## Appendix: Response of a silicon–oxide band offset to changes at the interface

### Question

Silicon (solid $a$) carries a gate oxide (solid $b$). The oxide is a model in the role of HfO₂, and its parameters are assumed. The conduction offset $\Delta_c$ is the height of the oxide conduction edge above the silicon conduction edge at the interface. The valence offset $\Delta_v$ is the depth of the oxide valence edge below the silicon valence edge. What are the sign and size of the change in both offsets under each of the following changes, made one at a time?

- **A.** The density of interface states on the oxide side doubles.
- **B.** All oxide levels lie deeper below vacuum by $t=$ 0.3 eV.
- **C.** The oxide neutrality level alone lies deeper by the same $t$.
- **D.** The oxide conduction edge alone lies deeper by the same $t$, so that the oxide gap narrows.
- **E.** The silicon gap narrows by $u=$ 0.1 eV. Its conduction edge moves down by $u$, its neutrality level moves down by $u/2$, and its valence edge stays fixed relative to vacuum.

### Offset from neutrality levels

Electron affinities $\chi$ and neutrality levels $\Phi$ are positive energies measured downward from the vacuum level of each separate solid. Level positions $E$ are electron energies and count upward. With the two vacuum levels aligned, the oxide neutrality level lies above that of silicon by

$$M_0=\Phi_a-\Phi_b .$$

Contact lets electrons pass between interface states on the two sides. The premises are these:

1. The states form two sheets a distance $d$ apart, in a region of relative permittivity $\varepsilon_i$.
2. Their densities $D_a$ and $D_b$, per area and energy, are constant between the two neutrality levels.
3. The sheets exchange electrons with each other and with nothing else, and the bands outside the sheets are flat.
4. Each sheet is neutral when filled up to its neutrality level, and both sheets reach a common filling level $\mu$.

Let $N$ electrons per area pass from $b$ to $a$, and let $M=E_b-E_a$ be the separation of the neutrality levels after the transfer. Then

$$N=D_a(\mu-E_a)=D_b(E_b-\mu).$$

Dividing by the densities and adding gives

$$N=DM,\qquad \frac1D=\frac1{D_a}+\frac1{D_b}.$$

For $N>0$ the oxide side is positive. This lowers the electron energies in the oxide, relative to silicon, by $e^2Nd/(\varepsilon_0\varepsilon_i)$. Hence

$$M=M_0-gM,\qquad g=\frac{e^2Dd}{\varepsilon_0\varepsilon_i},\qquad M=SM_0,\qquad S=\frac1{1+g}.$$

The same transfer minimises the energy per area

$$U(N)=-M_0N+\frac{N^2}{2D}+\frac{e^2d\,N^2}{2\varepsilon_0\varepsilon_i},$$

whose terms are the gain from the initial misalignment, the cost of filling and emptying states, and the field energy.

Within each solid the conduction edge lies $\Phi-\chi$ above the neutrality level. Therefore $\Delta_c=M+(\Phi_b-\chi_b)-(\Phi_a-\chi_a)$, or

$$\Delta_c=(\chi_a-\Phi_a)-(\chi_b-\Phi_b)+S(\Phi_a-\Phi_b).$$

At $S=0$ the neutrality levels align. At $S=1$ the offset is $\chi_a-\chi_b$, the affinity rule. An equivalent form separates the affinity rule from the dipole step:

$$\Delta_c=\chi_a-\chi_b-(1-S)(\Phi_a-\Phi_b).$$

With band gaps $G_a$ and $G_b$, the valence offset follows as

$$\Delta_v=G_b-G_a-\Delta_c .$$

### Starting state

The silicon gap is 1.12 eV at 300 K (compiled value, Wing 2021). All other parameters in the table are assumed, so the offsets are those of the model.

| Quantity | Silicon side | Oxide side |
|---|---:|---:|
| Affinity $\chi$ (eV) | 4.0 | 2.4 |
| Neutrality level $\Phi$ (eV) | 4.9 | 4.5 |
| Band gap $G$ (eV) | 1.12 | 5.8 |
| State density $D_a$, $D_b$ (cm⁻² eV⁻¹) | 10¹⁴ | 10¹⁴ |

The sheet separation is an assumed 0.3 nm and the permittivity $\varepsilon_i$ is an assumed 4. These values give $g=$ 0.679 and $S=$ 0.596. The initial misalignment $M_0$ is 0.400 eV, of which 0.238 eV survives the transfer of 1.19 × 10¹³ electrons per cm².

The starting offsets are $\Delta_c=$ 1.438 eV and $\Delta_v=$ 3.242 eV. Neutrality-level alignment would give a conduction offset of 1.200 eV, and the affinity rule 1.600 eV.

### Prediction by reasoning

**A: more oxide-side states.** A greater state density transfers more charge for a given misalignment, so $S$ falls. The oxide neutrality level starts above that of silicon, and the stronger dipole pulls the oxide down further. The conduction offset falls. Both gaps are fixed, so the valence offset rises by the same amount.

The two densities combine like capacitances in series. Since they start equal, doubling one of them raises $D$ by the factor $4/3$, not by 2. Even an unlimited density on the oxide side would raise $D$ to $D_a$, twice its starting value. The fall in offset therefore has a finite bound.

**B: all oxide levels deeper.** The initial misalignment shrinks by $t$, and the surviving misalignment shrinks by $St$. The oxide conduction edge keeps its distance from the oxide neutrality level, so it descends by $St$ relative to silicon. The conduction offset falls by less than the imposed shift, and the valence offset rises by the same amount.

**C: oxide neutrality level deeper.** The band edges of the separate solids do not move relative to vacuum, but the misalignment that drives the transfer is smaller. The dipole step, which lowers the oxide, shrinks by $(1-S)t$. The conduction offset rises by this amount, and the valence offset falls by it.

**D: oxide conduction edge deeper.** Neither neutrality level moves, so the dipole is unchanged. Nothing screens the displacement of the edge, and the conduction offset falls by the full $t$. The valence edges stay in place, and the valence offset does not change.

**E: narrower silicon gap.** The silicon conduction edge descends by $u$ relative to vacuum and by $u/2$ relative to its neutrality level. The conduction offset would rise by $u/2$ at $S=0$ and by $u$ at $S=1$. It is linear in $S$, so for $0<S<1$ the rise lies between these two values.

The valence offset rises too, although neither valence edge of the separate solids has moved relative to vacuum. The deeper silicon neutrality level increases $M_0$ by $u/2$. The dipole step grows and lowers the whole oxide, including its valence edge.

### Calculation

With $S$ fixed, the change in the offset is

$$\delta\Delta_c=\delta\chi_a-\delta\chi_b-(1-S)(\delta\Phi_a-\delta\Phi_b).$$

Because the offset is linear in these four energies, the expression holds for finite changes. It covers B to E.

For E, the conduction offset gains $u$ from the affinity and loses $(1-S)u/2$ to the larger dipole step, which leaves $(1+S)u/2$. The valence offset changes by $u-(1+S)u/2=(1-S)u/2$, where the first term comes from the narrower silicon gap.

For A, the energies are fixed and $S$ changes. With $D_a=D_b$ at the start, $g$ becomes $4g/3$, and

$$\delta\Delta_c=M_0\left[\frac{1}{1+4g/3}-\frac1{1+g}\right]=-\frac{g\,M_0}{(1+g)(3+4g)} .$$

| Change | $\delta\Delta_c$ | $\delta\Delta_c$ (meV) | $\delta\Delta_v$ (meV) | New $\Delta_c$ (eV) |
|---|---|---:|---:|---:|
| A | $-gM_0/[(1+g)(3+4g)]$ | -28.3 | 28.3 | 1.410 |
| B | $-St$ | -178.7 | 178.7 | 1.260 |
| C | $(1-S)t$ | 121.3 | -121.3 | 1.560 |
| D | $-t$ | -300.0 | 0 | 1.138 |
| E | $(1+S)u/2$ | 79.8 | 20.2 | 1.518 |

The conduction-offset response to B is the sum of the responses to C and D: $-t+(1-S)t=-St$. Since $g<1$ in the starting state, $S$ exceeds $1/2$, and the response to B is larger in magnitude than the response to C.

The bound on the effect of oxide-side states follows from $D_b\to\infty$, where $g$ doubles:

$$|\delta\Delta_c|<M_0\left[\frac1{1+g}-\frac1{1+2g}\right]=\frac{gM_0}{(1+g)(1+2g)} .$$

In the model this is 68.6 meV.

### When the response to state density reverses

At fixed level energies the response to screening is

$$\frac{\partial\Delta_c}{\partial S}=\Phi_a-\Phi_b .$$

Its sign is that of the initial misalignment. If the oxide neutrality level lies deeper than that of silicon, electrons pass from silicon to the oxide, and the dipole raises the oxide. More interface states then increase the conduction offset.

Let the oxide neutrality level lie deeper than in the starting state by $2M_0$, which is 0.800 eV, with the band edges of the separate oxide fixed relative to vacuum. The misalignment becomes $-M_0$. The conduction offset is now 1.762 eV, above the affinity-rule value. Doubling the oxide-side density raises it by 28.3 meV, equal and opposite to change A. The response vanishes halfway, where the two neutrality levels of the separate solids coincide.

Does a greater oxide-side state density raise or lower the conduction offset? The plot shows $\Delta_c$ against $D_b$ for three oxide neutrality levels, with $D_a=$ 10¹⁴ cm⁻² eV⁻¹ and all other parameters as in the starting state. The offset falls for $\Phi_b=$ 4.5 eV, stays at the affinity-rule value for $\Phi_b=\Phi_a=$ 4.9 eV and rises for $\Phi_b=$ 5.3 eV, and both changing curves level off at high density.

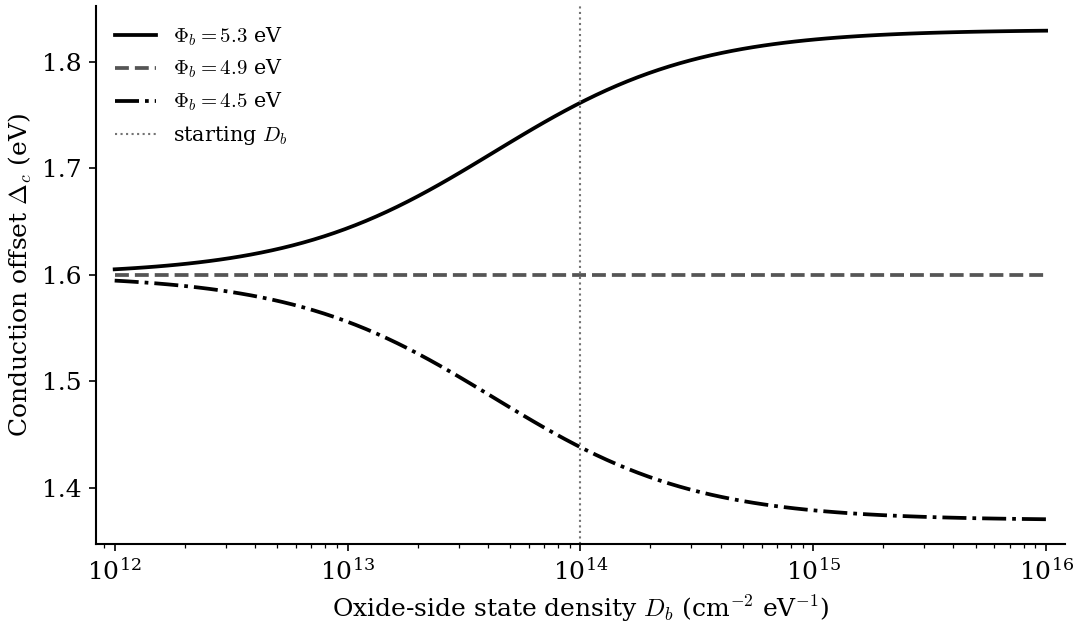

### Compensating one change by another

Changes A and C have opposite signs, so a deeper oxide neutrality level can restore the offset after the oxide-side density has doubled. Let $x$ be the required deepening and $S'=1/(1+4g/3)$ the new screening factor. Equal dipole steps require

$$(1-S')(M_0-x)=(1-S)M_0 .$$

Inserting $1-S=g/(1+g)$ and $1-S'=4g/(3+4g)$ gives

$$x=M_0\left[1-\frac{3+4g}{4(1+g)}\right]=\frac{M_0}{4(1+g)}=\frac{SM_0}{4} .$$

The neutrality level must lie deeper by 59.6 meV, one quarter of the misalignment that survived the charge transfer in the starting state.